# Excess phase of a diffusive base: inferring a diffusivity and a delay

**Student:** I have readings for a transistor with a silicon base of width $W=$ 200 nm, standard error 4 nm. They were made up for this exercise and rounded as data are. The drive frequency was tuned until the power ratio $P$ read 0.50, with standard error 0.01. That happened at 21.5 GHz, and there the output lagged by 66°, with standard error 1°. I want the electron diffusivity $D$ in the base and the delay $\tau$ outside it.

**Lecturer:** State the model first.

**Student:** The measured current ratio is $A=\alpha_T e^{-j\omega\tau}$, with time dependence $e^{+j\omega t}$. Here $\alpha_T$ is the base transport factor, $P$ is $|A|^2$ divided by its low-frequency limit, and the lag is $\theta=-\arg A$. I take the set frequency as exact and the three errors as independent. A single pole lags by 45° at half power, so the remaining 21° is delay. Done.

**Lecturer:** Why should the base be a single pole?

**Student:** It passes low frequencies and blocks high ones. What else do I need?

**Lecturer:** The transport equation. Assume uniform doping, no electric field, low injection, no recombination and a fixed width. The small-signal electron density $n(x)$ then obeys

$$D\,\frac{d^2n}{dx^2}=j\omega n,\qquad n(W)=0 .$$

So $n\propto\sinh[k(W-x)]$ with $k=\sqrt{j\omega/D}$. The current is proportional to $-dn/dx$, hence to $\cosh[k(W-x)]$. Dividing its value at $x=W$ by its value at $x=0$ gives

$$\alpha_T=\frac{1}{\cosh\!\left(W\sqrt{j\omega/D}\right)} .$$

**Student:** That has a complex argument. How do I read a magnitude from it?

**Lecturer:** Define $u=\omega W^2/D$ and $s=\sqrt{u/2}$. Since $\sqrt{j}=(1+j)/\sqrt2$, the argument is $(1+j)s$, and

$$\cosh[(1+j)s]=\cosh s\cos s+j\sinh s\sin s .$$

The squared magnitude and the phase lag $\varphi$ of the base follow:

$$P=\frac{2}{\cosh 2s+\cos 2s},\qquad \varphi=\arctan(\tanh s\,\tan s)\quad(0<s<\pi/2).$$

The pure delay leaves $P$ unchanged.

**Student:** So half power means $\cosh 2s+\cos 2s=4$. Could that have several roots?

**Lecturer:** The left side starts at 2 and has the derivative $2(\sinh 2s-\sin 2s)$, which is positive for $s>0$. There is one positive root. At $s=\pi/2$ the left side is $\cosh\pi-1$, already above 4, so the root lies on the branch we wrote for $\varphi$. Solving gives $s_h=$ 1.103 and $u_h=2s_h^2=$ 2.43. Therefore

$$\omega_h=u_h\frac{D}{W^2},$$

and the lag of the base at this frequency is $\varphi_h=$ 57.8°. The excess over a single pole is 12.8°.

**Student:** Then the inversion is short. The power reading fixes $u=u_h$, and

$$D=\frac{\omega W^2}{u_h},\qquad \tau=\frac{\theta-\varphi_h}{\omega},$$

with $\theta$ and $\varphi_h$ in radians. I get $D=$ 22.2 cm²/s and $\tau=$ 1.06 ps. My single pole would have given a delay of 2.71 ps.

**Lecturer:** Now the errors.

**Student:** For $\tau$, I divide the phase error by $\omega$. The frequency is exact, and $\varphi_h$ is a mathematical constant.

**Lecturer:** The constant belongs to a true power ratio of one half. Your reading has an error $\varepsilon$. What does it do to the inferred $s$?

**Student:** I differentiate $P$. At half power the denominator is 4, so

$$\frac{dP}{ds}=-\frac{4(\sinh 2s-\sin 2s)}{(\cosh 2s+\cos 2s)^2}=-\frac{S}{4},\qquad S=\sinh 2s_h-\sin 2s_h .$$

To first order, the inferred value shifts by $\delta s=-4\varepsilon/S$.

**Lecturer:** And the lag you subtract shifts with it. The derivative of $\ln\cosh[(1+j)s]$ is $(1+j)\tanh[(1+j)s]$. Its imaginary part is

$$\frac{d\varphi}{ds}=\frac{\sinh 2s+\sin 2s}{\cosh 2s+\cos 2s}=\frac{T}{4}\ \text{at half power},\qquad T=\sinh 2s_h+\sin 2s_h .$$

Hence $\delta\varphi=-(T/S)\,\varepsilon$, with $T/S=$ 1.44.

**Student:** So a power reading that is too high makes me subtract too little lag:

$$\delta\tau=\frac{\delta\theta+(T/S)\,\varepsilon}{\omega}.$$

The power error acts like a phase error of 0.82°, beside the direct 1°. But surely the width error must enter too. The base is what causes the lag.

**Lecturer:** Where is $W$ in your formula for $\tau$?

**Student:** Nowhere. $P$ determines $u$, and $u$ determines $\varphi$. A wrong width is absorbed by $D$. For that one, $D\propto W^2/s^2$ gives

$$\frac{\delta D}{D}=\frac{2\,\delta W}{W}-\frac{2\,\delta s}{s_h}=\frac{2\,\delta W}{W}+\frac{8\,\varepsilon}{s_hS}.$$

**Lecturer:** Now put in standard errors $\sigma$. Independent contributions add in squares:

$$\frac{\sigma_D}{D}=\sqrt{\left(\frac{2\sigma_W}{W}\right)^2+\left(\frac{8\sigma_P}{s_hS}\right)^2},\qquad
\sigma_\tau=\frac{1}{\omega}\sqrt{\sigma_\theta^2+\left(\frac{T}{S}\sigma_P\right)^2}.$$

**Student:** The width contributes 4.0 percent to $D$ and the power reading 2.0 percent. The results are:

| Parameter | Inferred value | Standard error |
|---|---|---|
| $D$ | 22.2 cm²/s | 1.0 cm²/s |
| $\tau$ | 1.06 ps | 0.17 ps |

**Lecturer:** The width is the larger source of error in $D$. The two results are also correlated: a positive $\varepsilon$ raises both.

**Student:** One last objection. My single pole with its longer delay reproduces the same two readings exactly. Why is it wrong?

**Lecturer:** Two readings and two parameters leave nothing over to test either model. Suppose you add a reading at twice the frequency. What does each model predict?

**Student:** With diffusion, $u$ doubles to $2u_h$. With the pole, $P=1/(1+2^2)$ and the pole's lag is $\arctan 2$. Both delays contribute twice their former phase.

| At twice the frequency | $P$ | Total lag |
|---|---|---|
| Diffusion and delay $\tau$ | 0.193 | 105.8° |
| Single pole and longer delay | 0.200 | 105.4° |

Each difference is smaller than one standard error of the corresponding reading. So that measurement wouldn't settle it!

**Lecturer:** Not with these errors. The choice rests on the premises. If the base obeys the diffusion equation we wrote, its own lag at half power is $\varphi_h$, and your pole assigns the excess $\varphi_h-\pi/4$ to the outside path. That overstates the outside delay by

$$\Delta\tau=\frac{\varphi_h-\pi/4}{\omega},$$

which is 1.65 ps here.

Drive frequency is varied in the plot, with $W=$ 200 nm, $D=$ 22.2 cm²/s, the pole at 21.5 GHz, and the outside delays at 1.06 ps for diffusion and 2.71 ps for the pole. The two total lags nearly coincide, while the lags of the base alone separate clearly.

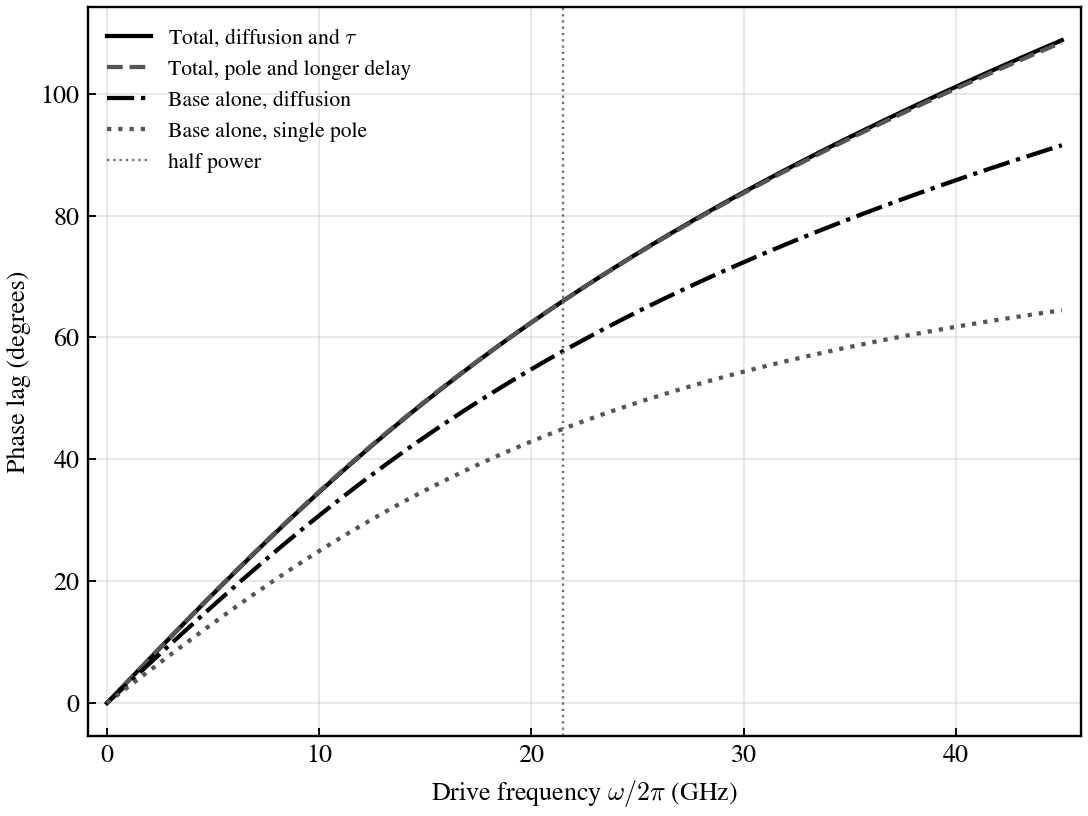

**Student:** So my fit can describe the terminals and still put the delay in the wrong place.

**Lecturer:** Yes, and the misplaced part exceeds the standard error of $\tau$. Under the diffusion premises, the inferred pair is the one in your first table.